\section*{Stability factor and the corner between MSG and MAG}

\subsection*{Premises and conventions}

A field-effect transistor is driven at the gate (port 1) and loaded at the drain (port 2), with the source as common terminal. Signals are small, and phasors are peak values with time factor $e^{j\omega t}$, $\omega>0$. Port currents flow into the device:
\begin{equation}
I_1=y_{11}V_1+y_{12}V_2,\qquad I_2=y_{21}V_1+y_{22}V_2 .
\label{eq:ydef}
\end{equation}

The equivalent circuit has five elements. A resistance $R_g>0$ connects the gate terminal to an internal gate node of voltage $V_g$. From that node, $C_{gs}>0$ leads to the source and $C_{gd}>0$ to the drain. Between drain and source lie a conductance $g_{ds}\ge 0$ and a current source $g_mV_g$ directed from drain to source, with $g_m>0$ real and independent of frequency. Source and drain resistances, lead inductances and a delay of $g_m$ are left out of the model. The following abbreviations are used:
\begin{equation}
C_{gg}=C_{gs}+C_{gd},\qquad T_d=\frac{C_{gd}}{g_m},\qquad
T_R=2R_gC_{gg}\left(1+\frac{g_{ds}C_{gg}}{g_mC_{gd}}\right),\qquad \tau=T_d+T_R .
\label{eq:times}
\end{equation}

For any two-port with $y_{12}y_{21}\neq0$ the stability factor is
\begin{equation}
K=\frac{2\,\mathrm{Re}\,y_{11}\,\mathrm{Re}\,y_{22}-\mathrm{Re}(y_{12}y_{21})}{|y_{12}y_{21}|}.
\label{eq:Kdef}
\end{equation}
A load or source is called passive if the real part of its admittance is not negative. The maximum available gain, MAG, is the largest ratio of the power delivered to the load to the power available from the source, taken over passive terminations. The maximum stable gain, MSG, is the limit of MAG when shunt conductance at the ports brings $K$ down to 1 from above, or up to 1 and just beyond it.

\subsection*{Statement}

\textbf{(a) Stability factor.} The circuit has
\begin{equation}
K=\frac{\omega\tau}{\sqrt{1+(\omega T_d)^2}} .
\label{eq:Kfull}
\end{equation}
To leading order in $\omega T_d=\omega C_{gd}/g_m$ this is
\begin{equation}
K\simeq\omega\left[\frac{C_{gd}}{g_m}+2R_gC_{gg}\left(1+\frac{g_{ds}C_{gg}}{g_mC_{gd}}\right)\right].
\label{eq:Klead}
\end{equation}

\textbf{(b) Gain.} For $K<1$ the gain quoted is MSG, and for $K>1$ it is MAG:
\begin{equation}
\mathrm{MSG}=\left|\frac{y_{21}}{y_{12}}\right|=\frac{\sqrt{1+(\omega T_d)^2}}{\omega T_d}\simeq\frac{g_m}{\omega C_{gd}},\qquad
\mathrm{MAG}=\left|\frac{y_{21}}{y_{12}}\right|\left(K-\sqrt{K^2-1}\right).
\label{eq:gains}
\end{equation}

\textbf{(c) Corner.} $K$ rises with frequency and passes through 1 once, at
\begin{equation}
\omega_k=\frac{1}{\sqrt{T_R\,(T_R+2T_d)}} .
\label{eq:corner}
\end{equation}

\textbf{(d) Unit gain.} MAG falls to 1 at
\begin{equation}
\omega_{\max}=\frac{1}{\sqrt{2T_dT_R}}=\frac{g_m}{2C_{gg}\sqrt{R_g\,(g_{ds}+g_mC_{gd}/C_{gg})}}>\omega_k .
\label{eq:fmax}
\end{equation}

\subsection*{Proof, step 1: admittances of the circuit}

Kirchhoff's current law at the internal gate node and at the drain gives
\begin{equation}
I_1=j\omega C_{gg}V_g-j\omega C_{gd}V_2,\qquad
I_2=(g_m-j\omega C_{gd})V_g+(g_{ds}+j\omega C_{gd})V_2 .
\label{eq:kcl}
\end{equation}
The drop across the gate resistance is $V_1-V_g=R_gI_1$. Inserting $I_1$ and solving for $V_g$ yields
\begin{equation}
V_g=\frac{V_1+j\omega R_gC_{gd}V_2}{D},\qquad D=1+ju,\qquad u=\omega R_gC_{gg}.
\label{eq:vg}
\end{equation}
With this $V_g$ in \eqref{eq:kcl}, the coefficients of $V_1$ and $V_2$ are
\begin{equation}
\begin{aligned}
y_{11}&=\frac{j\omega C_{gg}}{D}, & y_{12}&=-\frac{j\omega C_{gd}}{D},\\
y_{21}&=\frac{g_m-j\omega C_{gd}}{D}, & y_{22}&=g_{ds}+j\omega C_{gd}+\frac{j\omega R_gC_{gd}(g_m-j\omega C_{gd})}{D}.
\end{aligned}
\label{eq:y}
\end{equation}
For $y_{12}$ the two contributions combine as $j\omega C_{gd}\,(ju-D)/D$, and $ju-D=-1$.

The factor $D$ cancels in $y_{21}/y_{12}$. Hence $|y_{21}/y_{12}|=\sqrt{g_m^2+\omega^2C_{gd}^2}/(\omega C_{gd})$, which is the middle form of MSG in \eqref{eq:gains} and does not contain $R_g$.

\subsection*{Proof, step 2: the stability factor}

Since $1/D=(1-ju)/(1+u^2)$, the real parts needed are
\begin{equation}
\begin{aligned}
\mathrm{Re}\,y_{11}&=\frac{\omega^2R_gC_{gg}^2}{1+u^2},\\
\mathrm{Re}\,y_{22}&=g_{ds}+\frac{\omega^2R_gC_{gd}\,(C_{gd}+g_mR_gC_{gg})}{1+u^2},\\
\mathrm{Re}(y_{12}y_{21})&=-\frac{\omega^2C_{gd}^2(1-u^2)+2u\,\omega C_{gd}g_m}{(1+u^2)^2}.
\end{aligned}
\label{eq:re}
\end{equation}
The last line follows from $y_{12}y_{21}=-(\omega^2C_{gd}^2+j\omega C_{gd}g_m)/D^2$ and $1/D^2=(1-u^2-2ju)/(1+u^2)^2$. Both $\mathrm{Re}\,y_{11}$ and $\mathrm{Re}\,y_{22}$ are positive.

In the numerator of \eqref{eq:Kdef}, the product of the real parts contains
\begin{equation}
2\,\frac{\omega^2R_gC_{gg}^2}{1+u^2}\;\frac{\omega^2R_gC_{gd}(C_{gd}+g_mR_gC_{gg})}{1+u^2}
=\frac{2u^2\omega^2C_{gd}^2+2u^3\omega C_{gd}g_m}{(1+u^2)^2}.
\label{eq:cross}
\end{equation}
Adding $-\mathrm{Re}(y_{12}y_{21})$ turns $1-u^2$ into $1+u^2$ and $2u$ into $2u(1+u^2)$. One factor $1+u^2$ then cancels, and with the $g_{ds}$ term the numerator is
\begin{equation}
\frac{\omega^2}{1+u^2}\left(C_{gd}^2+2R_gC_{gg}C_{gd}g_m+2R_gC_{gg}^2g_{ds}\right)
=\frac{\omega^2C_{gd}\,g_m\tau}{1+u^2}.
\label{eq:num}
\end{equation}
The denominator of \eqref{eq:Kdef} is
\begin{equation}
|y_{12}y_{21}|=\frac{\omega C_{gd}\,g_m\sqrt{1+(\omega T_d)^2}}{1+u^2}.
\label{eq:den}
\end{equation}
The quotient is \eqref{eq:Kfull}. The remaining factor $1+u^2$ has cancelled, so the result does not require $\omega R_gC_{gg}$ to be small.

The leading forms in \eqref{eq:Klead} and \eqref{eq:gains} replace $\sqrt{1+(\omega T_d)^2}$ by 1. Because
\begin{equation}
1<\sqrt{1+(\omega T_d)^2}<1+\tfrac12(\omega T_d)^2 ,
\label{eq:bound}
\end{equation}
the leading form of $K$ is too large, and that of MSG too small, by a relative amount below $\tfrac12(\omega T_d)^2$.

\subsection*{Proof, step 3: reduction to the load}

The next two steps hold for any two-port with $\mathrm{Re}\,y_{11}>0$, $\mathrm{Re}\,y_{22}>0$ and $y_{12}y_{21}\ne0$. Write $g_{11}=\mathrm{Re}\,y_{11}$, $g_{22}=\mathrm{Re}\,y_{22}$, $y_{12}y_{21}=p+jq$ and $L=|y_{12}y_{21}|$.

A load $Y_L=G_L+jB_L$ imposes $I_2=-Y_LV_2$. Then
\begin{equation}
V_2=-\frac{y_{21}V_1}{y_{22}+Y_L},\qquad
Y_{in}=\frac{I_1}{V_1}=y_{11}-\frac{y_{12}y_{21}}{y_{22}+Y_L}.
\label{eq:yin}
\end{equation}
The load receives $\tfrac12G_L|V_2|^2$ and the input takes $\tfrac12\mathrm{Re}(Y_{in})|V_1|^2$. For $\mathrm{Re}\,Y_{in}>0$ their ratio is the operating gain
\begin{equation}
G_p=\frac{|y_{21}|^2G_L}{|y_{22}+Y_L|^2\,\mathrm{Re}\,Y_{in}} .
\label{eq:gp}
\end{equation}

A source of current $I_s$ and admittance $Y_s$ with $G_s=\mathrm{Re}\,Y_s>0$ has available power $|I_s|^2/(8G_s)$ and produces $V_1=I_s/(Y_s+Y_{in})$. The ratio of load power to available power is therefore
\begin{equation}
G_T=G_p\,\frac{4G_s\,\mathrm{Re}\,Y_{in}}{|Y_s+Y_{in}|^2}\le G_p .
\label{eq:gt}
\end{equation}
The inequality holds because $|Y_s+Y_{in}|^2\ge(G_s+\mathrm{Re}\,Y_{in})^2\ge4G_s\,\mathrm{Re}\,Y_{in}$, with equality for the conjugate match $Y_s=Y_{in}^*$. When $\mathrm{Re}\,Y_{in}>0$ for all passive loads, MAG is thus the maximum of $G_p$ over the load.

\subsection*{Proof, step 4: the best load}

Let $y_{22}+Y_L=a+jb$ with $a=g_{22}+G_L$. From \eqref{eq:yin},
\begin{equation}
|y_{22}+Y_L|^2\,\mathrm{Re}\,Y_{in}=g_{11}(a^2+b^2)-pa-qb .
\label{eq:quad}
\end{equation}
The load susceptance enters through $b$ alone, and the right side is smallest at $b=q/(2g_{11})$. Inserting this $b$ and $a=g_{22}+G_L$ gives the minimum
\begin{equation}
Q(G_L)=g_{11}G_L^2+KL\,G_L+\frac{L^2(K^2-1)}{4g_{11}} .
\label{eq:Q}
\end{equation}
Here the linear coefficient is $2g_{11}g_{22}-p=KL$. The constant term is $g_{11}g_{22}^2-pg_{22}-q^2/(4g_{11})$, which equals $[(2g_{11}g_{22}-p)^2-p^2-q^2]/(4g_{11})$.

\emph{Case $K>1$.} All terms of $Q$ are non-negative and the constant is positive, so $\mathrm{Re}\,Y_{in}>0$ for every passive load. Exchanging the ports leaves $K$ unchanged, so the output conductance is likewise positive for every passive source. The best gain for given $G_L>0$ is $|y_{21}|^2G_L/Q$, and
\begin{equation}
\frac{Q}{G_L}=KL+g_{11}G_L+\frac{L^2(K^2-1)}{4g_{11}G_L}\ \ge\ L\left(K+\sqrt{K^2-1}\right)
\label{eq:amgm}
\end{equation}
by the inequality of arithmetic and geometric means. Equality holds at
\begin{equation}
G_L=\frac{L\sqrt{K^2-1}}{2g_{11}},\qquad B_L=\frac{q}{2g_{11}}-\mathrm{Im}\,y_{22}.
\label{eq:load}
\end{equation}
Since $|y_{21}|^2/L=|y_{21}/y_{12}|$ and $(K+\sqrt{K^2-1})(K-\sqrt{K^2-1})=1$, the maximum gain is the MAG of \eqref{eq:gains}.

\emph{Case $0<K<1$.} The constant in \eqref{eq:Q} is negative, and $Q$ vanishes at $G_L=L(1-K)/(2g_{11})>0$. Below this value some passive load makes $\mathrm{Re}\,Y_{in}$ negative. As $G_L$ approaches it from above, $G_p$ grows without bound, so no finite maximum exists. A shunt conductance $G_x$ across the output adds $G_x$ to $g_{22}$, leaves $y_{12}$ and $y_{21}$ as they were, and raises $K$ by $2g_{11}G_x/L$. It can therefore bring $K$ to any value above 1. As $K\to1$ from above, MAG tends to $|y_{21}/y_{12}|$, which is the MSG of \eqref{eq:gains}. The two gain curves meet where $K=1$.

\subsection*{Proof, step 5: corner and unit gain}

Squaring \eqref{eq:Kfull} gives $K^2=\tau^2/(\omega^{-2}+T_d^2)$, which increases with $\omega$ from 0 towards $(\tau/T_d)^2>1$. It equals 1 once, where $\omega^{-2}=\tau^2-T_d^2=T_R(T_R+2T_d)$. This is \eqref{eq:corner}. Read at fixed $\omega$, the same condition gives the gate resistance that places the corner there:
\begin{equation}
R_k=\frac{\sqrt{T_d^2+\omega^{-2}}-T_d}{2C_{gg}\left[1+g_{ds}C_{gg}/(g_mC_{gd})\right]} .
\label{eq:Rk}
\end{equation}

For (d), let $M=|y_{21}/y_{12}|$, so that $M^2=1+(\omega T_d)^{-2}>1$ and $KM=\tau/T_d$. Above the corner $\mathrm{MAG}=M/(K+\sqrt{K^2-1})$ decreases with frequency, because $M$ falls and $K$ rises. It equals 1 when $K+\sqrt{K^2-1}=M$, which for $M>1$ is equivalent to $2KM=M^2+1$. Hence $2\tau/T_d=2+(\omega T_d)^{-2}$, or $\omega^{-2}=2T_dT_R$. Inserting \eqref{eq:times} gives the second form in \eqref{eq:fmax}. Since $2T_dT_R<T_R(T_R+2T_d)$, this frequency lies above $\omega_k$. The proof is complete.

\subsection*{Illustration: a model GaAs pHEMT at 12 GHz}

The element values are assumed parameters of a model transistor: $g_m$ = 60 mA/V, $g_{ds}$ = 4 mA/V, $C_{gs}$ = 150 fF, $C_{gd}$ = 20 fF and $R_g$ = 2 $\Omega$. Gains in decibels are $10\log_{10}$ of the power ratio.

From \eqref{eq:times}, $T_d$ = 0.333 ps and $T_R$ = 1.07 ps. At 12 GHz, $\omega T_d$ = 0.0251, and \eqref{eq:Kfull} gives $K$ = 0.105. This is below 1, so the quoted gain is MSG = 39.8, or 16.0 dB. The corner of this transistor lies at 117 GHz and its unit-gain frequency at 189 GHz.

By \eqref{eq:Rk}, a total gate resistance of 24.3 $\Omega$ would move the corner to 12 GHz. Let an ideal series resistor raise $R_g$ to an assumed total of 30 $\Omega$. MSG keeps its value, while $K$ becomes 1.23 and the corner drops to 9.76 GHz. The model transistor is now on the MAG branch, with
\begin{equation}
\mathrm{MAG}=\mathrm{MSG}\left(K-\sqrt{K^2-1}\right),
\label{eq:last}
\end{equation}
which is 20.5, or 13.1 dB. By \eqref{eq:load} it is reached with a load conductance of 6.57 mA/V and an inductive load susceptance of magnitude 10.5 mA/V, together with a conjugate match at the input.

With $R_g$ = 30 $\Omega$ the quoted gain leaves the MSG curve at a much lower frequency than with 2 $\Omega$, while below both corners the two gains coincide. The figure shows them against frequency, with the other element values held as above; each follows MSG up to its own corner, marked by a vertical line, and MAG beyond it.

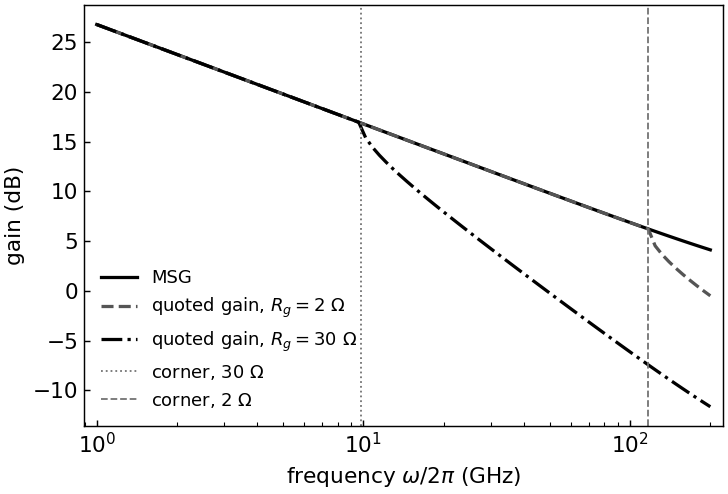

